The virial theorem for MCSCF wavefunctions, worked through to H⁻

I use atomic units (hartree, bohr) and the nonrelativistic Hamiltonian Ĥ = T̂ + V̂ of N electrons and clamped point nuclei, without external fields. T̂ is the electronic kinetic energy, and V̂ collects all Coulomb terms, nuclear repulsion included. T, V and E = T + V are expectation values in a normalised state.

A multiconfigurational self-consistent field (MCSCF) function is Ψ = Σ c_K Φ_K. Each configuration Φ_K is a fixed combination of determinants built from orthonormal orbitals, and the list of configurations is arbitrary. Orbitals and coefficients are real. I call Ψ stationary when its own energy is stationary with respect to the c_K and to all orbitals within the given one-electron space, so no orbital is frozen and no average over states is taken. I assume that each orbital φ and r·∇φ have finite norm and kinetic energy, and that a stationary solution depends differentiably on the parameters I vary.

Problem 1. Scaling an atomic wavefunction

For an atom with its nucleus at the origin and λ > 0, define

Ψ_λ(r₁, …, r_N) = λ^(3N/2) Ψ(λr₁, …, λr_N).

Find the energy of Ψ_λ and the best λ for a given Ψ with V < 0.

Solution. I substitute r′ = λr for each electron. The Jacobian cancels the squared prefactor, so the norm is unchanged. Each Laplacian brings out λ² and each inverse distance brings out λ, which gives

E(λ) = λ²T + λV.   (1)

Since T > 0, this parabola has its minimum at

λ* = −V/(2T),   E(λ*) = −V²/(4T) = E − (2T + V)²/(4T).   (2)

The scaled function has kinetic energy V²/(4T) and potential energy −V²/(2T). It therefore obeys the virial relation 2T + V = 0, whatever Ψ I started from. If Ψ violates the relation, scaling lowers its energy.

Problem 2. Scaling as an orbital transformation

Show that Ψ_λ is an MCSCF function with the same configuration list and coefficients as Ψ. Deduce the virial theorem for an atom in a complete basis, meaning that the orbitals are varied freely.

Solution. I define the one-electron map

(U_λ φ)(r) = λ^(3/2) φ(λr).

The substitution of Problem 1 shows that it preserves all overlaps, so orthonormal orbitals stay orthonormal. Every term of a determinant is a product of N orbitals, one for each electron. Scaling all N coordinates is thus the same as replacing each orbital φ by U_λ φ. Each Φ_K turns into the same configuration of the new orbitals, and the c_K are untouched. U_λ commutes with spin operators and with rotations and reflections about the origin, so the symmetry labels survive too.

The generator of the map is

D = dU_λ/dλ at λ = 1,   D = r·∇ + 3/2.

Integration by parts gives ⟨f|Dg⟩ = −⟨Df|g⟩. D is anti-Hermitian and generates an orbital rotation. With D̂ the sum of D over the electrons, differentiation of (1) at λ = 1 gives

2T + V = 2⟨D̂Ψ|Ĥ|Ψ⟩.   (3)

The right side is the derivative of the energy along this rotation. In a complete basis the rotation is an allowed variation, so for a stationary Ψ

2T + V = 0.   (4)

I used neither the content of the configuration list nor a minimum property. Equation (4) holds for any list and for any stationary state, ground or excited.

Problem 3. An atom in a finite basis

Show that no finite basis is closed under D, and find what replaces (4).

Solution. A finite-dimensional space closed under D would contain, once complex combinations are admitted, an eigenfunction of D with an imaginary eigenvalue iω. The equation r ∂f/∂r = (iω − 3/2)f makes |f|² proportional to r⁻³ along each ray, and such a function cannot be normalised. So I cannot count on Dφ being an allowed variation.

I restore the missing freedom by giving the whole basis a common scale η:

χ_μ(r; η) = η^(3/2) χ_μ(ηr).

This multiplies Slater exponents by η and Gaussian exponents by η². Let q stand for independent parameters that fix the orbital rotations and the normalised c_K. The basis overlaps do not depend on η, so a change of η at fixed q is the scaling of Problem 1. The energy is

W(η, q) = η²T₁(q) + ηV₁(q),

where T₁ and V₁ refer to η = 1. The MCSCF energy is E(η) = W(η, q(η)), with ∂W/∂q = 0 at q(η). That condition removes the term in dq/dη from the total derivative and leaves

η dE/dη = 2η²T₁ + ηV₁ = 2T + V.   (5)

A stationary atomic state thus obeys (4) if and only if its energy is also stationary in η. I call such a basis scale-optimised. In any other basis, (2) gives the best scale factor at frozen q. Applying it moves the basis from η to λ*η, where the old q need not be stationary.

Problem 4. A diatomic molecule

Find the corresponding theorem for two nuclei a distance R apart, first in a complete basis and then in a finite one.

Solution. I put the origin at the bond midpoint. V̂ is homogeneous of degree −1 in the electronic and nuclear coordinates together. Let Ψ(ρ) be the stationary solution at separation ρ, with expectation values T(ρ) and V(ρ). I scale Ψ(λR) by λ and use it as a trial function at separation R. The substitution r′ = λr puts the nuclei at separation λR, so the trial energy is

λ²T(λR) + λV(λR).

By Problem 2 these trial functions keep the configuration list, and at λ = 1 they pass through the solution at R. In a complete basis the derivative at λ = 1 must vanish: 2T + V + R(dT/dR + dV/dR) = 0. Hence

2T + V = −R dE/dR.   (6)

For a finite basis I attach each function to a nucleus at position R_μ and write it as η^(3/2) χ_μ(η(r − R_μ)). This is the scaled image of the η = 1 basis at separation ρ = ηR. The overlaps depend on η and R through ρ alone, and so do the coefficients of the symmetric orthonormalisation. I refer q to the resulting orthonormal basis. Then

W(η, R, q) = η²T₁(ρ, q) + ηV₁(ρ, q).

With a prime for ∂/∂ρ, the two derivatives are

η ∂W/∂η = 2T + V + ρ(η²T₁′ + ηV₁′),
R ∂W/∂R = ρ(η²T₁′ + ηV₁′).

I subtract them and use ∂W/∂q = 0 as before:

2T + V + R ∂E/∂R = η ∂E/∂η.   (7)

If η is optimised at each R, the right side vanishes. The term in dη/dR drops out of dE/dR for the same reason, and (6) holds again. Together with E = T + V it gives T = −E − R dE/dR and V = 2E + R dE/dR. At an equilibrium separation it reduces to 2T + V = 0.

Problem 5. The 1s² plus 2s² function of H⁻

Take Ĥ = −½∇₁² − ½∇₂² − 1/r₁ − 1/r₂ + 1/r₁₂ and the singlet with spatial part

Ψ = c₁ φ₁(1)φ₁(2) + c₂ φ₂(1)φ₂(2).

Expand the orbitals in χ_i = (a_i³/π)^(1/2) exp(−a_i r), with a₁ = η and a₂ = κη. The exponent ratio κ = 0.25 is an assumed parameter, and the numbers below belong to this model basis. Reduce the MCSCF minimisation to a matrix eigenvalue problem.

Solution. Radial integration gives the overlap, kinetic and 1/r integrals:

S_ij = 8(a_i a_j)^(3/2)/(a_i + a_j)³,
t_ij = a_i a_j S_ij/2,
u_ij = (a_i + a_j) S_ij/2.

The product χ_i χ_k is S_ik times the normalised density σ³ exp(−σr)/(8π), where σ = a_i + a_k. This density has the potential [1 − (1 + σr/2) exp(−σr)]/r. Integrating it against the second density, with τ = a_j + a_l, I get the repulsion integral

(ik|jl) = S_ik S_jl στ(σ² + 3στ + τ²)/[2(σ + τ)³].

Between products, with the first factor belonging to electron 1,

⟨χ_i χ_j|T̂|χ_k χ_l⟩ = t_ik S_jl + S_ik t_jl,
⟨χ_i χ_j|V̂|χ_k χ_l⟩ = −u_ik S_jl − S_ik u_jl + (ik|jl).

I orthonormalise by f₁ = χ₁ and f₂ = (χ₂ − sχ₁)/√(1 − s²), with s = S₁₂ = 0.512. The symmetric two-electron functions are spanned by

Θ₁ = f₁f₁,   Θ₂ = (f₁f₂ + f₂f₁)/√2,   Θ₃ = f₂f₂.

Any normalised combination Σ d_m Θ_m equals Σ C_ij f_i f_j with the real symmetric matrix C₁₁ = d₁, C₁₂ = d₂/√2, C₂₂ = d₃. The rotation

φ₁ = f₁ cos θ + f₂ sin θ,   φ₂ = −f₁ sin θ + f₂ cos θ,   tan 2θ = √2 d₂/(d₁ − d₃)

diagonalises C and produces the two-configuration form, with c₁ and c₂ the eigenvalues of C. Conversely, every two-configuration function in this basis is a combination of the Θ_m. The MCSCF minimum is therefore the lowest eigenvalue of

H(η) = η²A + ηB,

where A and B are the symmetric matrices of T̂ and V̂ in the Θ_m at η = 1. The integrals above give

| element | A | B |
| 11 | 1.0000 | -1.3750 |
| 12 | -0.3161 | 0.1902 |
| 13 | 0 | 0.0229 |
| 22 | 0.6312 | -1.0286 |
| 23 | -0.3161 | 0.3029 |
| 33 | 0.2623 | -0.3677 |

With the normalised eigenvector d, I have T = η² dᵀAd and V = η dᵀBd.

Problem 6. H⁻ at a fixed scale

Solve the model at the assumed scale η₀ = 1.5. Apply the best scale factor once, then reoptimise orbitals and coefficients in the new basis.

Solution. Diagonalising H(η₀) gives E = -0.49365 hartree, with T = 0.55461 and V = -1.04826 hartree. The state is stationary within its basis, yet 2T + V = 0.0610 hartree. Differentiating the lowest eigenvalue gives η dE/dη = 0.0610 hartree, as (5) requires.

Equation (2) gives λ* = 0.9450. Scaling moves the basis to η₁ = 1.418, lowers the energy to -0.49532 hartree and makes 2T + V vanish.

Diagonalising H(η₁) lowers the energy further, to -0.49741 hartree, but now 2T + V = 0.0713 hartree, which is larger than at the start. One scaling has not produced a state that is both stationary and virial. The size of 2T + V also fails to order these three functions by energy.

Problem 7. H⁻ in the scale-optimised basis

Optimise η, verify the theorem, and decide whether the function proves H⁻ bound.

Solution. I take E(η) as the lowest root of the cubic det(H(η) − E) = 0. Its slope is −0.0214 hartree at η = 1 and positive at η₀, so a minimum lies between them. Solving dE/dη = 0 there gives η* = 1.046. The eigenvector yields

φ₁ = 0.5759 χ₁ + 0.5742 χ₂,
φ₂ = 1.0127 χ₂ − 1.0117 χ₁,
c₁ = 0.9576,   c₂ = -0.2879.

Both coefficients in φ₁ are positive, so it is nodeless and is the 1s orbital. The orbital φ₂ must change sign to be orthogonal to it, and a sum of two exponentials has at most one zero, so φ₂ is the 2s orbital.

For a second configuration list I take 1s² alone, in the basis consisting of χ₁. Then T = η² and V = −11η/8, and (2) puts the optimum at η = 11/16. The table collects all five functions, with energies in hartree.

| function | η | T | V | E | −V/(2T) |
| 1s² + 2s², stationary at η₀ | 1.5000 | 0.55461 | -1.04826 | -0.49365 | 0.9450 |
| the same, scaled once | 1.4176 | 0.49532 | -0.99064 | -0.49532 | 1.0000 |
| 1s² + 2s², stationary at η₁ | 1.4176 | 0.56871 | -1.06612 | -0.49741 | 0.9373 |
| 1s² + 2s², stationary at η* | 1.0459 | 0.51319 | -1.02639 | -0.51319 | 1.0000 |
| 1s² alone, scale-optimised | 0.6875 | 0.47266 | -0.94531 | -0.47266 | 1.0000 |

Both scale-optimised stationary states obey 2T + V = 0, although their lists and energies differ.

The threshold for losing an electron is −1/2 hartree, the energy of a ground-state hydrogen atom and a free electron at rest. The once-scaled function and the 1s² function satisfy the virial relation but lie above this threshold, so neither proves binding. The scale-optimised 1s² plus 2s² state lies below it. By the variational principle H⁻ is bound for this Hamiltonian, and 0.0132 hartree, or 0.359 eV, is a lower bound on its detachment energy.

The energy of the 1s² plus 2s² function is plotted against η at κ = 0.25, once with q reoptimised at each scale and once as the parabola (1), with q frozen at its value for η₀ = 1.5. The curves touch at η₀, and the parabola has its minimum at η₁ = 1.418, still above the threshold. The MCSCF curve continues down through the threshold to its minimum at η* = 1.046, where its slope vanishes and with it, by (5), 2T + V.

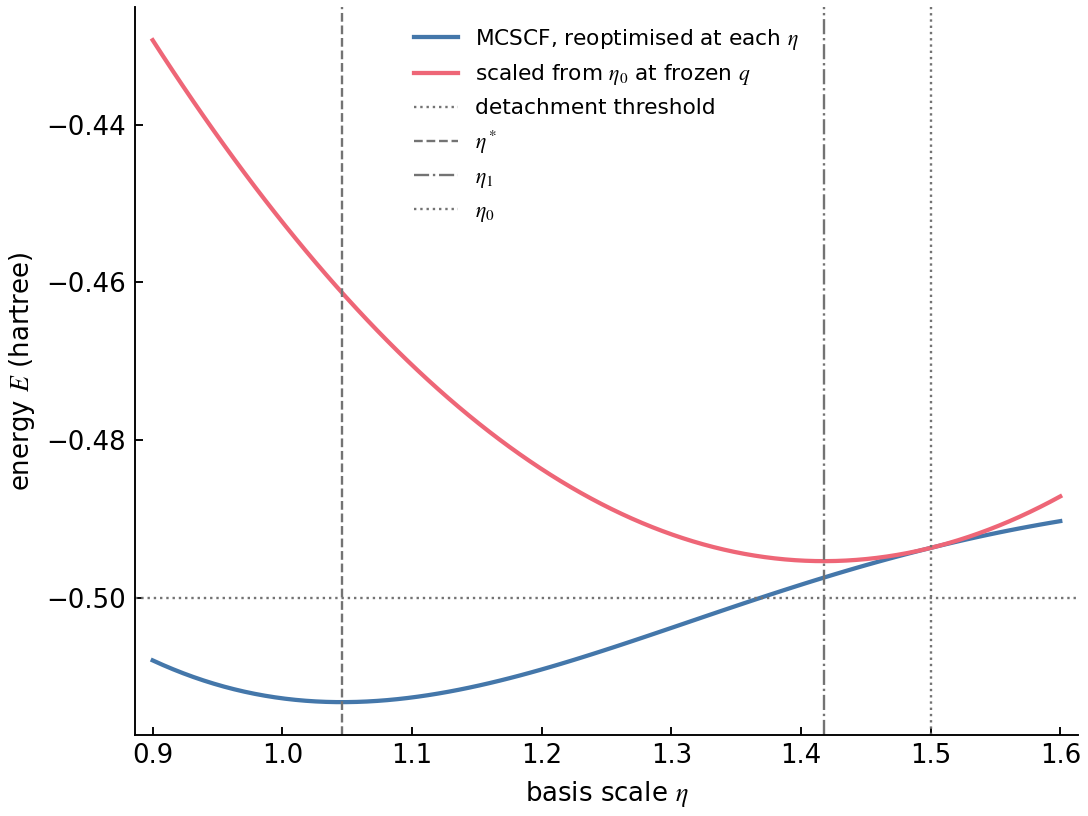

